# Corrected diffusion approximation for the normal CUSUM

## Conventions and result

The readings $T_1,T_2,\dots$ are independent and normal, with known standard deviation $\sigma$ and mean $\mu_0+d\sigma$. Here $\mu_0$ is the target, and the shift $d$ is present from the first reading on. The upper cumulative-sum chart (CUSUM) with reference $k$ and limit $h>0$, both in units of $\sigma$, is

$$S_0=0,\qquad S_n=\max(0,\;S_{n-1}+Y_n),\qquad Y_n=\frac{T_n-\mu_0}{\sigma}-k .$$

The increments $Y_n$ are normal with variance 1 and mean $D=d-k$, called the drift. The chart signals at the first $n$ with $S_n\ge h$. The average run length $L$ (ARL) is the mean of that $n$. The standard normal density and distribution function are written $\varphi$ and $\Phi$, and $E$ denotes expectation.

**Result.** Define

$$f(x)=\frac{e^{-2Dx}+2Dx-1}{2D^2}\quad(D\neq0),\qquad f(x)=x^2\quad(D=0).\tag{1}$$

Then

$$L\approx f(b),\qquad b=h+2\rho,\qquad \rho=-\frac{\zeta(1/2)}{\sqrt{2\pi}},\tag{2}$$

where $\zeta$ is the Riemann zeta function. Numerically $\rho$ = 0.5826 and $2\rho$ = 1.165. At $D=0$ the formula becomes $L\approx b^2$.

The approximation is meant in the following sense. In the *diffusion limit*, $h\to\infty$ with $\theta=Dh$ fixed, $f(b)$ grows as $h^2$ and $L=f(b)+o(h)$; that is, the remainder divided by $h$ tends to zero.

Problems 1 to 5 prove this statement. Problem 6 gives equations for $L$ at finite $h$, and Problem 7 applies both to a chart for TaN barrier thickness.

## Problem 1. Reduction to one cycle

Let $W_n=Y_1+\dots+Y_n$, with $W_0=0$, be the walk without resetting. Let $\tau$ be the first $n\ge1$ with $W_n\le0$ (lower exit) or $W_n\ge h$ (upper exit), and let $p$ be the probability of an upper exit. Show that

$$L=\frac{E\tau}{p}.\tag{3}$$

**Solution.** From any point of $[0,h)$ a single step leaves through the top with probability at least $\Phi(D-h)>0$. Hence $p>0$, the tail of $\tau$ is bounded by a geometric one, and $E\tau$ is finite.

The chart follows the walk until the walk exits. An upper exit is a signal. A lower exit puts the chart back at zero, from where it starts afresh with independent increments. A run is therefore a sequence of independent, identically distributed cycles, ending with the first cycle that has an upper exit.

The number of cycles is geometric with mean $1/p$, and it is a stopping time for the sequence of cycles. Wald's equation then gives the mean total length as the mean number of cycles times the mean length of a cycle, which is (3).

## Problem 2. The run length in terms of overshoots

Let $R$ be distributed as $W_\tau-h$ given an upper exit, and $U$ as $-W_\tau$ given a lower exit. Show that for every $h>0$, every $D$ and every real constant $c$,

$$L=Ef(h+c+R)-f(c)+q\,\big[Ef(c-U)-f(c)\big],\tag{4}$$

where

$$q=\frac{1-p}{p}=\frac{Ef'(h+R)}{-Ef'(-U)}.\tag{5}$$

Show also that $f(h)$ is the mean passage time of the corresponding diffusion.

**Solution.** For a normal increment $Y$, $Ee^{sY}=e^{sD+s^2/2}$, which equals 1 at $s=-2D$. One step therefore leaves the mean of the exponential in (1) unchanged, while the linear term $x/D$ gains 1 on average. For $D=0$, $E(x+Y)^2=x^2+1$. In both cases

$$Ef(x+Y)=f(x)+1,\qquad Ef'(x+Y)=f'(x).$$

The derivatives are

$$f'(x)=\frac{1-e^{-2Dx}}{D},\qquad f''(x)=2e^{-2Dx}.$$

As $D\to0$, $f(x)\to x^2$ and $f'(x)\to2x$, so the two cases of (1) join continuously.

It follows that $f(c+W_n)-n$ and $f'(W_n)$ are martingales. Before the exit the walk lies in $[0,h)$, so their increments have bounded conditional mean absolute values. Since $E\tau$ is finite, the optional stopping theorem applies:

$$E\tau=Ef(c+W_\tau)-f(c),\qquad Ef'(W_\tau)=f'(0)=0 .$$

Splitting each expectation by the side of the exit gives

$$E\tau=p\,\big[Ef(h+c+R)-f(c)\big]+(1-p)\big[Ef(c-U)-f(c)\big],$$

$$0=p\,Ef'(h+R)+(1-p)\,Ef'(-U).$$

The first line divided by $p$ is (4), and the second rearranges to (5).

Finally, $f$ satisfies $\tfrac12f''+Df'=1$ with $f(0)=f'(0)=0$. Take a Brownian motion $B_t$ with drift $D$ and unit variance per unit time, started at zero and reflected there. By Itô's formula $f(B_t)-t$ is a martingale, because the reflection term is proportional to $f'(0)$. The path is continuous and meets $h$ without overshoot, so its mean passage time is $f(h)$. This is the uncorrected diffusion approximation.

## Problem 3. The overshoots in the diffusion limit

Let $H$ be the first positive value of the walk with zero drift, called its ladder height, and define

$$\rho=\frac{EH^2}{2\,EH}.\tag{6}$$

Show that in the diffusion limit $U$ tends to $H$ in distribution and in its moments, and that $ER\to\rho$.

**Solution.** *Tails.* Given the position before the last step, an overshoot is the excess of a unit-variance normal variable over a non-negative threshold. The normal hazard rate is increasing, so the tail of this excess is at most that for threshold zero. For bounded $D$, all overshoots therefore have a common Gaussian tail bound. Convergence in distribution then carries over to the moments and exponential moments used below.

*Lower exit.* As $D\to0$ and $h\to\infty$, any fixed number of steps converges to those of a walk with zero drift and no upper barrier. That walk enters $(-\infty,0]$ after finitely many steps with probability 1. Thus $p\to0$, and by the symmetry of the normal density the depth $U$ has the limiting distribution of $H$.

*Upper exit.* The successive maxima of the zero-drift walk form a renewal process whose gaps are distributed as $H$. This distribution is continuous and has finite moments. By the renewal theorem, the excess over a distant level has the limiting density $P(H>r)/EH$ for $r>0$, with mean

$$\frac{1}{EH}\int_0^\infty r\,P(H>r)\,dr=\frac{EH^2}{2\,EH}=\rho .$$

To transfer this to $R$, fix a distance $a$. A cycle with an upper exit must first reach or pass $h-a$. By the tail bound, it lands below $h-a/2$ with a probability that tends to 1 as $a$ grows.

Now let $h\to\infty$ at fixed $a$. The continuation of the walk converges to a zero-drift walk with no lower barrier, which passes the upper level with probability 1. Conditioning on an upper exit thus has no effect on the continuation in the limit. Letting $a\to\infty$ afterwards makes the level distant, and $ER\to\rho$.

## Problem 4. The value of the constant

Show that $EH=1/\sqrt2$ and that (6) equals $-\zeta(1/2)/\sqrt{2\pi}$.

**Solution.** For a walk with independent, identically distributed steps and $\lambda>0$, the Spitzer–Baxter identity states

$$\ln\big(1-Ee^{-\lambda H}\big)=-\sum_{n=1}^\infty\frac1n\,E\big[e^{-\lambda W_n};\,W_n>0\big],$$

where the expectation on the right is restricted to the event $W_n>0$. At zero drift $W_n$ is symmetric, with characteristic function $e^{-nt^2/2}$. The Fourier representation of $e^{-\lambda|w|}$ gives

$$E\big[e^{-\lambda W_n};\,W_n>0\big]=\tfrac12Ee^{-\lambda|W_n|}=\frac1\pi\int_0^\infty\frac{\lambda\,e^{-nt^2/2}}{\lambda^2+t^2}\,dt .$$

All terms are positive, so the sum over $n$ may be taken inside the integral:

$$\ln\big(1-Ee^{-\lambda H}\big)=\frac1\pi\int_0^\infty\frac{\lambda\,\ln\big(1-e^{-t^2/2}\big)}{\lambda^2+t^2}\,dt .$$

The same integral with $\ln(t^2/2)$ in place of the logarithm equals $\ln(\lambda/\sqrt2)$. Subtracting it leaves

$$\ln\frac{\sqrt2\,\big(1-Ee^{-\lambda H}\big)}{\lambda}=\frac\lambda\pi\int_0^\infty\frac{G(t)}{\lambda^2+t^2}\,dt,\qquad G(t)=\ln\frac{2\big(1-e^{-t^2/2}\big)}{t^2}.$$

For small $\lambda$ the left side is $\ln(\sqrt2\,EH)-\rho\lambda+O(\lambda^2)$. The function $G$ behaves as $-t^2/4$ near zero and grows logarithmically in magnitude at infinity, so $G/t^2$ is integrable. Comparing the terms of order 1 and of order $\lambda$ gives

$$EH=\frac1{\sqrt2},\qquad \rho=-\frac1\pi\int_0^\infty\frac{G(t)}{t^2}\,dt .$$

Integrate by parts, with vanishing boundary terms, and substitute $u=t^2/2$:

$$\int_0^\infty\frac{G}{t^2}\,dt=\int_0^\infty\Big(\frac1{e^{t^2/2}-1}-\frac2{t^2}\Big)dt=\frac1{\sqrt2}\int_0^\infty u^{-1/2}\Big(\frac1{e^u-1}-\frac1u\Big)du .$$

The last integral is the case $s=1/2$ of the representation

$$\Gamma(s)\zeta(s)=\int_0^\infty u^{s-1}\Big(\frac1{e^u-1}-\frac1u\Big)du,\qquad 0<s<1 .$$

With $\Gamma(1/2)=\sqrt\pi$ this gives $\rho=-\zeta(1/2)/\sqrt{2\pi}$.

## Problem 5. The corrected formula

Prove that $L=f(h+2\rho)+o(h)$ in the diffusion limit, and find the order of the correction to $f(h)$.

**Solution.** The constant $c$ in (4) is free, and we choose it to remove the contribution of the lower exit.

In (5) the numerator is $O(h)$, since $f'(h)=h\,(1-e^{-2\theta})/\theta$, read as $2h$ at $\theta=0$. The denominator tends to $2EH=\sqrt2$. Hence $q=O(h)$. By Problem 3, the bracket that $q$ multiplies in (4) has the limit

$$E(c-H)^2-c^2=EH^2-2c\,EH=2\,EH\,(\rho-c).$$

This vanishes for $c=\rho$. With that choice the last term of (4) is $o(h)$, and the term $f(\rho)$ stays bounded.

In the first term write $h+\rho+R=b+(R-\rho)$, with $b=h+2\rho$. Taylor's theorem gives

$$Ef(h+\rho+R)=f(b)+f'(b)\,(ER-\rho)+O(1).$$

The remainder is bounded because $f''(x)=2e^{-2Dx}$, the product $Db$ is bounded, and $R$ has a Gaussian tail bound. Since $f'(b)=O(h)$ and $ER\to\rho$, the middle term is $o(h)$. Therefore

$$L=\frac{e^{-2Db}+2Db-1}{2D^2}+o(h),$$

with $b^2$ in place of the fraction at $D=0$. This proves (2).

One $\rho$ in $b$ is the mean overshoot at the limit $h$, and the other comes from the resets at zero. The correction $f(b)-f(h)=2\rho f'(h)+O(1)$ is of order $h$, so it dominates the remainder in the diffusion limit.

## Problem 6. The run length at a finite limit

The order $o(h)$ does not fix the error at a given $h$. Derive equations from which $L$ can be computed without taking the diffusion limit.

**Solution.** Let $m(x)$ be the mean length of a cycle started at $x\in[0,h]$, and $p(x)$ its probability of an upper exit. Conditioning on the first step gives

$$m(x)=1+\int_0^h\varphi(y-x-D)\,m(y)\,dy,$$

$$p(x)=\Phi(x+D-h)+\int_0^h\varphi(y-x-D)\,p(y)\,dy .$$

The integral of the kernel over $[0,h]$ is at most $2\Phi(h/2)-1<1$. By the contraction theorem each equation has a unique bounded solution, and (3) gives $L=m(0)/p(0)$.

For a numerical solution, divide $[0,h]$ into an even number of intervals of width $\Delta$. Take the nodes $x_j=j\Delta$ and the Simpson weights $w_j=(\Delta/3)(1,4,2,\dots,2,4,1)$. With $K_{ij}=w_j\,\varphi(x_j-x_i-D)$ and $v_i=\Phi(x_i+D-h)$,

$$\mathbf m=(I-K)^{-1}\mathbf 1,\qquad \mathbf p=(I-K)^{-1}\mathbf v,\qquad L_{\rm num}=\frac{m_0}{p_0},\tag{7}$$

where $I$ is the identity matrix and $\mathbf 1$ is a column of ones.

## Problem 7. A chart for TaN barrier thickness

A model deposition process yields one TaN barrier thickness reading per lot. The readings are independent and normal, with an assumed target of 3 nm and an assumed standard deviation of 0.04 nm. An upper CUSUM has $k$ = 0.25 and $h$ = 8.

(a) Express the chart in thickness units.

(b) Find the ARL on target and for shifts $d$ = 0.25, 0.5 and 1. Compare with $f(h)$ and with (7).

(c) Find the limit that gives an on-target ARL of 2000 lots, and the resulting ARL at $d$ = 0.5.

**Solution.** (a) The chart accumulates the excess of each reading over $\mu_0+k\sigma$ = 3.01 nm and is reset to zero whenever the sum would become negative. It signals when the sum reaches $h\sigma$ = 0.32 nm.

(b) The corrected limit is $b$ = 9.165. On target $D=-k$, so with $y=2kb$ = 4.583,

$$L\approx\frac{e^y-y-1}{2k^2}.\tag{8}$$

This gives a mean of 737 lots to a false alarm. At $d=k$ the drift vanishes, and $L\approx b^2$ gives 84.0 lots. The other two shifts follow from (1) and (2) with $D>0$. In the table, run lengths are in lots and $L_{\rm num}$ uses 40 intervals.

| $d$ | Thickness shift (nm) | Uncorrected $f(h)$ | Corrected $f(b)$ | $L_{\rm num}$ | $f(b)/L_{\rm num}$ |
|---|---|---|---|---|---|
| 0 | 0 | 396.8 | 737.5 | 736.8 | 1.001 |
| 0.25 | 0.01 | 64.0 | 84.0 | 84.0 | 1.000 |
| 0.5 | 0.02 | 24.15 | 28.74 | 28.76 | 0.999 |
| 1 | 0.04 | 9.78 | 11.33 | 11.39 | 0.995 |

With 20 intervals instead of 40, the largest relative change in $L_{\rm num}$ is 2 × 10⁻⁴. At all four shifts the corrected formula agrees with $L_{\rm num}$ to within 1 percent, and the uncorrected one is too short. On target, replacing $h$ by $b$ multiplies the exponential term by $e^{4k\rho}$ = 1.79. Without this correction the formula gives 54 percent of $L_{\rm num}$.

How much does the overshoot correction matter as the shift grows? The figure shows $f(b)$ and $f(h)$ against $d$ on a logarithmic scale for $k$ = 0.25 and $h$ = 8, together with the four values of $L_{\rm num}$. The corrected curve follows these values on both sides of zero drift, while the uncorrected one lies below it throughout, rising from 54 percent of $L_{\rm num}$ on target to 86 percent at $d$ = 1.

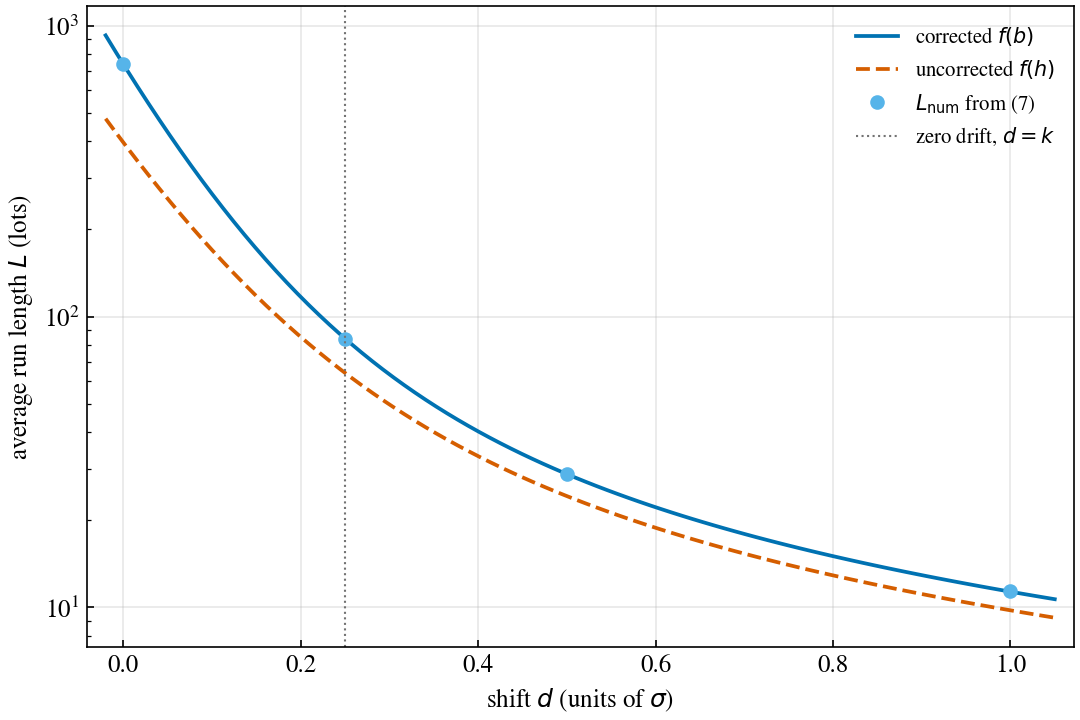

(c) By (8), the required ARL $L_*$ fixes $y$ through $e^y-y-1=2k^2L_*$. The left side increases from zero without bound for $y>0$, so there is one positive root, $y$ = 5.547. The limit is

$$h_*=\frac{y}{2k}-2\rho ,$$

which equals 9.93, or 0.397 nm in thickness units. At this limit (7) gives an on-target ARL of 1998 lots, within 1 percent of the requirement. By (2), raising the limit from $h$ to $h_*$ lengthens the mean time to detect a thickness increase of 0.02 nm in the model process from 28.7 to 36.4 lots.